# Cooling one spin past the end of its series

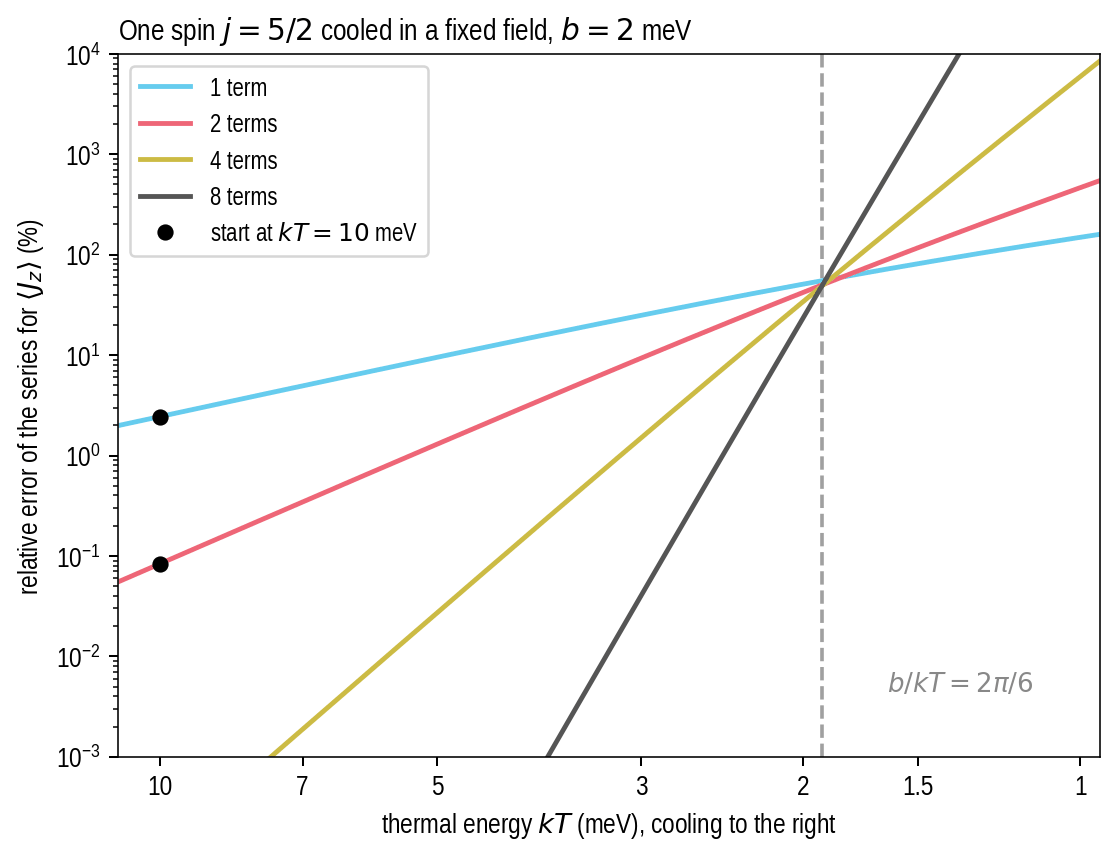

One model spin, $j=5/2$, six levels spaced by $b=2$ meV in a fixed field. I expand its thermal mean $\langle J_z\rangle$ in odd powers of $x=b/kT$ and compare with the full Boltzmann sum.

It starts warm, at the black dots. Curie's law alone (one term) is off by a few percent there, and the second term removes most of that. Cooled to $kT=3$ meV, the spin still rewards extra work: going down the figure, each curve has more terms than the one above.

Then all four curves squeeze through nearly one point, at the dashed line. By 1.5 meV their order has turned over completely, and the eight-term sum is the worst of the lot.

So what happens to the spin at the line? From the full sum, $\langle J_z\rangle=1.97$ there, on its smooth way to saturation at 2.5. No transition, no kink. The trouble must sit elsewhere.

## Suspect: a zero at imaginary field

The partition function is $Z=\sinh(3x)/\sinh(x/2)$. It never vanishes for real $x$, but it does at $x=\pm i x_0$, with $x_0=2\pi/6\approx1.047$. Since $\langle J_z\rangle=d\ln Z/dx$, this nearest pair of zeros contributes

$$\frac{2x}{x^2+x_0^2}=\frac{2}{x_0}\left[\frac{x}{x_0}-\left(\frac{x}{x_0}\right)^3+\left(\frac{x}{x_0}\right)^5-\dots\right].$$

That explains where the line stands. Does it also explain how high the curves cross?

Quick sum. At $x=x_0$ every term in the bracket has size 1, so the partial sums hop between $2/x_0=1.91$ and 0. The true value of the pair is $1/x_0=0.955$, exactly halfway. However many terms I keep, I miss by the same 0.955. Relative to the spin's actual mean:

$$\frac{0.955}{1.97}\approx0.48.$$

Now follow the dark grey curve to the dashed line and read across to the left axis. It agrees, as closely as I can read a log scale.

The light blue curve passes the line slightly higher. That fits too: zeros farther up the imaginary axis add errors of the same sign, but their share shrinks quickly as terms are added.

So the spin cools through 1.91 meV undisturbed, while its series is stopped by a zero at a field no magnet can apply. With $n=2j+1$ levels the limit is $kT=nb/2\pi$. For $j=7/2$ in the same field, I'd expect the curves to pinch near 2.5 meV: a bigger spin loses its series earlier in the cooling.